Dear colleague,

Within a model that I shall state, the pressure and temperature of your sodium cell fix the chemical potential of the vapour, its fugacity and the statistics of the number of atoms in a small probe volume. I derive these in nine problems, and the last one puts in the numbers.

The gas occupies a volume $V$ at temperature $T$, with no external field, and $\beta=1/kT$, where $k$ is Boltzmann's constant. Species $a$ has mass $m_a$, particle number $N_a$, chemical potential $\mu_a$ and **absolute activity**

$$\lambda_a=e^{\mu_a/kT}.$$

Its internal levels have energies $\varepsilon_{ai}$ and degeneracies $g_{ai}$, independent of volume and momentum. The level energies and the chemical potentials are measured from the same zero. By a *classical ideal mixture* I mean one that satisfies three premises: the particles do not interact, their translation is classical, and the indistinguishability of $N_a$ like particles is counted by a factor $1/N_a!$.

## Problem 1. The closed system

Find the partition function of one particle, and then that of a classical ideal mixture with fixed numbers $N_a$.

**Solution.** The energy of a particle is $p^2/2m_a+\varepsilon_{ai}$, so its Boltzmann factor splits into a translational and an internal part. With one translational state per phase-space volume $h^3$,

$$z_a=\frac{V}{h^3}\left[\int_{-\infty}^{\infty}e^{-\beta p_x^2/2m_a}\,dp_x\right]^3\sum_i g_{ai}e^{-\beta\varepsilon_{ai}}.$$

The Gaussian integral equals $\sqrt{2\pi m_akT}$. I define the thermal wavelength and the internal partition function by

$$L_a=\frac{h}{\sqrt{2\pi m_akT}},\qquad q_a=\sum_i g_{ai}e^{-\beta\varepsilon_{ai}},$$

so that $z_a=q_aV/L_a^3$. Without interactions the energies of the particles add and their Boltzmann factors multiply. The canonical partition function is therefore

$$Q(\{N_a\},V,T)=\prod_a\frac{z_a^{N_a}}{N_a!}.\tag{1}$$

## Problem 2. The open system

Let the volume exchange energy and particles of each species with a reservoir that fixes $T$ and the $\lambda_a$. Find the grand partition function $\Xi$.

**Solution.** By definition $\Xi$ is the sum of $Q\prod_a\lambda_a^{N_a}$ over all sets of particle numbers. Each $N_a$ runs from zero to infinity whatever the others are, so the sum of products is a product of sums:

$$\Xi=\prod_a\sum_{N_a=0}^{\infty}\frac{(\lambda_az_a)^{N_a}}{N_a!}.$$

Each factor is an exponential series, which converges for any $\lambda_a$. Hence

$$\boxed{\;\Xi=\exp\left[\sum_a\frac{\lambda_aq_aV}{L_a^3}\right]\;}\tag{2}$$

and $\ln\Xi$ is a sum of one term per species, each proportional to $V$.

## Problem 3. What you would count

Find the joint probability of the particle numbers, together with their means, variances and covariances.

**Solution.** The probability $w$ of a set $\{N_a\}$ is its term in the grand sum divided by $\Xi$. With the abbreviation $\nu_a=\lambda_aq_aV/L_a^3$, equations (1) and (2) give

$$\boxed{\;w(\{N_a\})=\prod_a e^{-\nu_a}\frac{\nu_a^{N_a}}{N_a!}\;}\tag{3}$$

Each factor is a normalised Poisson distribution in one variable. Since the joint probability is their product, the numbers of the different species are statistically independent.

For the moments I introduce auxiliary variables $t_a$. Inserting $e^{t_aN_a}$ into the sum replaces $\nu_a^{N_a}$ by $(\nu_ae^{t_a})^{N_a}$, so the cumulant generating function is

$$\ln\left\langle e^{\sum_at_aN_a}\right\rangle=\sum_a\nu_a\left(e^{t_a}-1\right).\tag{4}$$

The cumulants are its derivatives at $t_a=0$. Every cumulant of $N_a$ equals $\nu_a$, and every mixed cumulant vanishes. In particular,

$$\langle N_a\rangle=\nu_a,\qquad \langle\delta N_a\,\delta N_b\rangle=\nu_a\delta_{ab},$$

where $\delta N_a=N_a-\nu_a$. The relative standard deviation is $\nu_a^{-1/2}$, and the probability of finding no particle of species $a$ is $e^{-\nu_a}$. Setting all $t_a$ equal in (4) shows that the total number of particles is also a Poisson variable, with mean $\sum_a\nu_a$.

## Problem 4. A probe volume in a sealed cell

Suppose that your cell is sealed, with fixed $N_a$, and that you count the particles in a part $v$ of its volume $V$. When does the Poisson law hold for this count?

**Solution.** The Boltzmann factor does not depend on the positions. Each particle is therefore inside $v$ with probability $v/V$, independently of the others, and the count $N_a'$ is binomial:

$$\ln\left\langle e^{tN_a'}\right\rangle=N_a\ln\left[1+\frac vV\left(e^t-1\right)\right].$$

With the number density $n_a=N_a/V$, the first two derivatives at $t=0$ give

$$\langle N_a'\rangle=n_av,\qquad \operatorname{Var}N_a'=n_av\left(1-\frac vV\right).$$

Now let $V$ and $N_a$ grow at fixed $n_a$ and $v$. The generating function tends to $n_av(e^t-1)$, which has the form (4). The rest of the cell thus serves as the reservoir of Problem 2, and for a finite cell the variance falls short of the Poisson value by the fraction $v/V$.

## Problem 5. Pressure and absolute activity

Derive the equation of state, and express $\lambda_a$ through the density. How does the result depend on the zero of energy?

**Solution.** In the open system the density is $n_a=\langle N_a\rangle/V=\lambda_aq_a/L_a^3$. The pressure is $P=kT\,(\partial\ln\Xi/\partial V)$ at fixed $T$ and $\lambda_a$. Equation (2) then gives

$$\boxed{\;P=kT\sum_an_a=\sum_aP_a,\qquad P_a=n_akT\;}\tag{5}$$

This is Dalton's law: $P_a$ is the pressure that species $a$ would exert alone in the same volume at the same temperature. Solving the density relation for the activity gives

$$\boxed{\;\lambda_a=\frac{n_aL_a^3}{q_a}=\frac{P_aL_a^3}{kT\,q_a}\;}\tag{6}$$

The absolute activity is thus the mean number of particles, $n_aV$, divided by the thermally weighted number of one-particle states, $z_a$. At given $T$ and $n_a$ it does not depend on the other species. For any reference pressure $P^\circ$, the logarithm of (6) reads

$$\mu_a=\mu_a^\circ+kT\ln\frac{P_a}{P^\circ},\qquad \mu_a^\circ=kT\ln\frac{P^\circ L_a^3}{kT\,q_a}.\tag{7}$$

Raising all levels of species $a$ by $\Delta$ multiplies $q_a$ by $e^{-\beta\Delta}$. At fixed density it raises $\mu_a$ by $\Delta$ and multiplies $\lambda_a$ by $e^{\beta\Delta}$. The product $\lambda_aq_a$ is unchanged, and so are (2) to (5). A value of $\lambda_a$ must therefore be quoted with its energy zero.

## Problem 6. A check on the counting

Compare (2) with the ideal Bose and Fermi gases of one species, and find the leading corrections to the pressure and the variance.

**Solution.** Let $\eta=+1$ for bosons and $\eta=-1$ for fermions. For one-particle states $s$ of energy $E_s$, put $x_s=\lambda e^{-\beta E_s}$. If all $x_s<1$, the grand partition function of the ideal quantum gas expands as

$$\ln\Xi=-\eta\sum_s\ln(1-\eta x_s)=\sum_s\left(x_s+\frac{\eta}{2}x_s^2+\dots\right).$$

In a box large enough for the sum over momenta to become an integral, the first term is $\lambda z$, which reproduces (2). The ratio of the second term to the first is at most $\tfrac12\lambda e^{-\beta\varepsilon_0}$ in magnitude, where $\varepsilon_0$ is the lowest internal level. Classical counting is therefore the limit $\lambda e^{-\beta\varepsilon_0}\ll1$.

Take a single internal level of degeneracy $g$ at zero energy. The term of order $j$ contains a Gaussian integral at temperature $T/j$, which supplies a factor $j^{-3/2}$, so

$$\ln\Xi=\frac{gV}{L^3}\sum_{j=1}^{\infty}\frac{\eta^{\,j-1}\lambda^j}{j^{5/2}}.$$

Applying $\lambda\,\partial/\partial\lambda$ once gives the mean number, and applying it twice gives the variance. The ratios are

$$\frac{P}{nkT}=1-\frac{\eta\lambda}{2^{5/2}}+O(\lambda^2),\qquad \frac{\operatorname{Var}N}{\langle N\rangle}=1+\frac{\eta\lambda}{2^{3/2}}+O(\lambda^2).\tag{8}$$

## Problem 7. The fugacity of a real gas

Now let the particles of one species interact. Define the fugacity $f$ by $\mu=\mu^\circ+kT\ln(f/P^\circ)$, with the ideal-gas $\mu^\circ$ of (7). Express $f$ through $\lambda$ and find its behaviour at low pressure.

**Solution.** Exponentiating the definition gives $\lambda=fL^3/(kTq)$, in which $P^\circ$ has cancelled. Hence

$$\boxed{\;f=kT\,\frac{\lambda q}{L^3}\;}\tag{9}$$

where $q$ still belongs to the isolated particle. Comparison with (6) shows that $f$ is the pressure of the ideal gas with the same $T$ and $\mu$.

To relate $f$ to the actual pressure, I keep classical translation and counting and take a short-ranged pair potential $u(r)$, independent of the internal state. I assume that the pressure has a convergent power series in $\zeta=\lambda q/L^3=f/kT$ near $\zeta=0$. The terms with zero, one and two particles give

$$\Xi=1+\zeta V+\frac{\zeta^2}{2}\iint e^{-\beta u(r_{12})}\,d^3r_1\,d^3r_2+\dots$$

For a vessel much larger than the range of $u$, the double integral is $V^2-2BV$, with

$$B=-2\pi\int_0^\infty\left(e^{-\beta u(r)}-1\right)r^2\,dr.$$

On taking the logarithm the terms in $V^2$ cancel. With $PV=kT\ln\Xi$ and $n=\zeta\,\partial(P/kT)/\partial\zeta$,

$$\frac{P}{kT}=\zeta-B\zeta^2+O(\zeta^3),\qquad n=\zeta-2B\zeta^2+O(\zeta^3).\tag{10}$$

The compressibility factor is then $Z=P/(nkT)=1+Bn+O(n^2)$, which identifies $B$ as the second virial coefficient. Inverting the first series gives

$$\frac fP=1+\frac{BP}{kT}+O(P^2),\tag{11}$$

so $f/P\to1$ as $P\to0$. One more application of $\zeta\,\partial/\partial\zeta$ to (10) gives $\operatorname{Var}N/\langle N\rangle=1-2Bn+O(n^2)$. The same coefficient thus governs the first departure of $f$ from $P$ and that of the variance from its Poisson value.

At fixed $T$ the Gibbs–Duhem relation $d\mu=dP/n$ becomes $d\ln f=Z\,dP/P$. The limit just found fixes the constant of integration, so you can obtain the fugacity from an isotherm:

$$\ln\frac fP=\int_0^P\frac{Z(P')-1}{P'}\,dP'.\tag{12}$$

In a mixture, (9) defines one $f_a$ per species, and the linear part of $P/kT$ is $\sum_a\zeta_a$. Consequently $f_a$ divided by the product of mole fraction and pressure tends to 1 as $P\to0$.

## Problem 8. Atoms that pair up

Let atoms (species 1) and their dimers (species 2) form a classical ideal mixture in chemical equilibrium. Regard it as a real gas of atoms, and find its fugacity and the fluctuations of the total number of atoms.

**Solution.** Equilibrium of $2\mathrm A\rightleftharpoons\mathrm A_2$ requires $\mu_2=2\mu_1$, that is $\lambda_2=\lambda_1^2$, with both sets of levels measured from the energy of separated atoms at rest. Since $m_2=2m_1$, we have $L_2=L_1/\sqrt2$. Equation (6) then gives the law of mass action,

$$n_2=Kn_1^2,\qquad K=\frac{q_2L_1^6}{q_1^2L_2^3}=2^{3/2}L_1^3\,\frac{q_2}{q_1^2}.\tag{13}$$

By (9), $f=kT\lambda_1q_1/L_1^3=n_1kT$: the fugacity is the partial pressure of the free atoms. Dalton's law becomes $P=f+Kf^2/kT$, and its positive root is

$$f=\frac{2P}{1+\sqrt{1+4KP/kT}}.\tag{14}$$

This tends to $P$ at low pressure. Comparing $P/kT=\zeta+K\zeta^2$ with (10) gives $B=-K$.

The total number of atoms, free or bound, is $M=N_1+2N_2$. The two numbers are independent Poisson variables by (3), so $\langle M\rangle=\nu_1+2\nu_2$ and $\operatorname{Var}M=\nu_1+4\nu_2$. Therefore

$$F\equiv\frac{\operatorname{Var}M}{\langle M\rangle}=\frac{1+4Kn_1}{1+2Kn_1}.\tag{15}$$

For $K>0$ this ratio lies between 1 and 2. A count of free atoms, of dimers or of particles of both kinds is Poissonian, whereas a count that gives each dimer the weight two has a variance larger than its mean.

## Problem 9. Sodium vapour at 500 K

Take $T=$ 500 K, a total pressure $P=$ 0.05 Pa and the atomic mass $m_1=$ 22.99 amu. Your probe volume is a cube of edge 1000 nm in a cell of volume 1 cm$^3$. Describe the vapour by a model with the following assumed parameters:

- The atom has one internal level, at zero energy, with an assumed degeneracy $q_1=$ 2. Nuclear-spin states are left out.
- The dimer has one nondegenerate electronic state. Its lowest level lies an assumed $D=$ 0.75 eV below the separated atoms.
- The dimer is a classical rigid rotor with symmetry number 2 and an assumed bond length $r_0=$ 0.3 nm, and a harmonic oscillator with an assumed quantum $\hbar\omega=$ 20 meV.

Find the activity, the fugacity and the counting statistics of this model, first without dimers and then with them.

**Solution.** *Atoms alone.* The thermal energy is $kT=$ 43.1 meV, and the thermal wavelength is $L_1=$ 0.0163 nm. Equation (5) gives the density 7.24 × 10¹⁸ m$^{-3}$. From (6), the absolute activity is 1.56 × 10⁻¹⁴ and the chemical potential is −1.37 eV relative to an atom at rest. The fugacity equals the pressure.

*The dimer.* Its moment of inertia is $m_1r_0^2/2$, so its rotational constant is $b=\hbar^2/(m_1r_0^2)$. The classical rotational partition function is

$$\frac12\int_0^\infty(2J+1)\,e^{-\beta bJ(J+1)}\,dJ=\frac{kT}{2b}.$$

The vibrational levels, counted from the lowest, form a geometric series, and the binding energy supplies a factor $e^{\beta D}$:

$$q_2=\frac{kT}{2b}\cdot\frac{1}{1-e^{-\beta\hbar\omega}}\cdot e^{\beta D}.$$

The three factors are 1070, 2.69 and 3.63 × 10⁷, and their product is $q_2=$ 1.04 × 10¹¹. Equation (13) gives $K=$ 3.18 × 10⁻²² m$^3$, so that $KP/kT=$ 0.00230. Raising the assumed $D$ by 0.05 eV would multiply $K$ by 3.19. Giving each atom $g_n$ nuclear-spin states would multiply $q_1$ by $g_n$ and $q_2$ by $g_n^2$. This would divide $\lambda_1$ by $g_n$ and leave $K$, $f$ and the densities unchanged.

*The mixture.* Equation (14) gives $f/P=$ 0.99771. The chemical potential of the atoms differs from its value without dimers by $kT\ln(f/P)=$ −0.0989 meV. With $n_1=f/kT$, $n_2=Kn_1^2$ and $\nu_a=n_av$ for the probe volume, the two species have these values:

| Quantity | Atoms | Dimers |
|---|---|---|
| Partial pressure (Pa) | 0.04989 | 1.15 × 10⁻⁴ |
| Density (m$^{-3}$) | 7.23 × 10¹⁸ | 1.66 × 10¹⁶ |
| Absolute activity | 1.56 × 10⁻¹⁴ | 2.43 × 10⁻²⁸ |
| Mean count, equal to its variance | 7.23 | 0.0166 |
| Probability of a zero count | 7.27 × 10⁻⁴ | 0.984 |

*The premises.* The parameter $\lambda e^{-\beta\varepsilon_0}$ of Problem 6 is 1.56 × 10⁻¹⁴ for the atoms and 8.83 × 10⁻²¹ for the dimers, so both satisfy the condition for classical counting. By (8), quantum statistics changes the variance-to-mean ratio of the free atoms by 5.52 × 10⁻¹⁵ in magnitude. The finite-cell fraction of Problem 4 is $v/V=$ 1.0 × 10⁻¹². Both are more than a million times smaller than the effect of pairing on the count of all atoms, which by (15) is $F-1=$ 0.00458.

*Lowering the pressure.* Equations (14) and (15) give, at the same temperature:

| $P$ (Pa) | $KP/kT$ | $1-f/P$ | $F-1$ |
|---|---|---|---|
| 0.05 | 0.00230 | 0.00229 | 0.00458 |
| 0.005 | 2.30 × 10⁻⁴ | 2.30 × 10⁻⁴ | 4.60 × 10⁻⁴ |
| 5 × 10⁻⁴ | 2.30 × 10⁻⁵ | 2.30 × 10⁻⁵ | 4.61 × 10⁻⁵ |

The third column approaches $KP/kT$ and the fourth approaches $2KP/kT$, as Problem 7 requires for $B=-K$.

Both departures, $1-f/P$ from (14) and $F-1$ from (15), follow these limiting lines at your pressure and below it, as the logarithmic plot against $P$ at $T=$ 500 K shows. They bend away as $P$ nears $kT/K=$ 21.7 Pa, where pairing is no longer a small correction. At still higher pressure both tend to 1 in this model, which leaves out condensation.

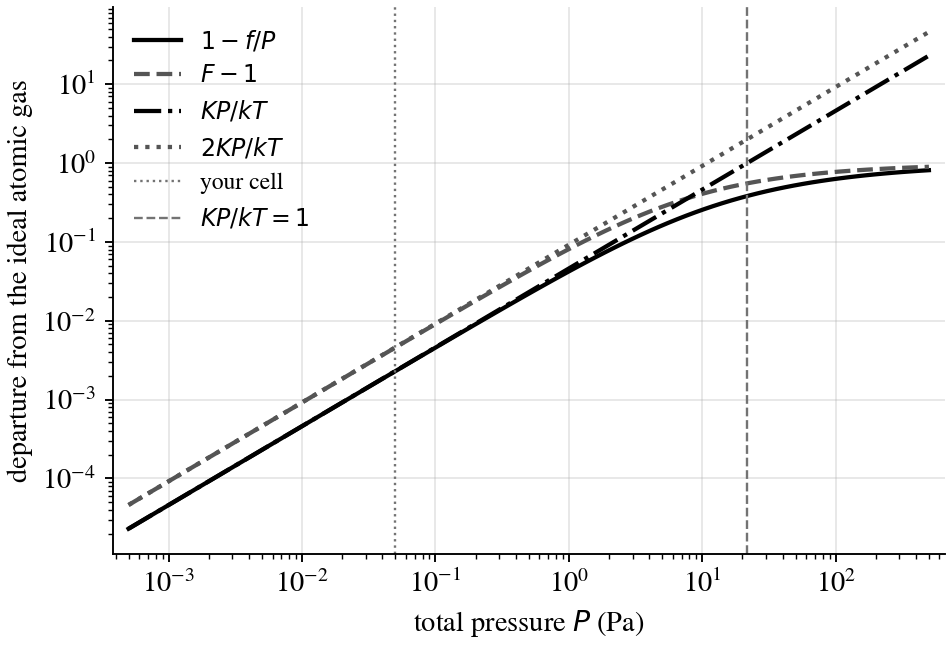

For your cell at 500 K and 0.05 Pa, the model therefore gives an atomic absolute activity of 1.56 × 10⁻¹⁴ and a fugacity 0.229 per cent below the pressure. The number of free atoms in your probe volume is Poisson distributed, with mean 7.23 and standard deviation 2.69, independently of the number of dimers in it.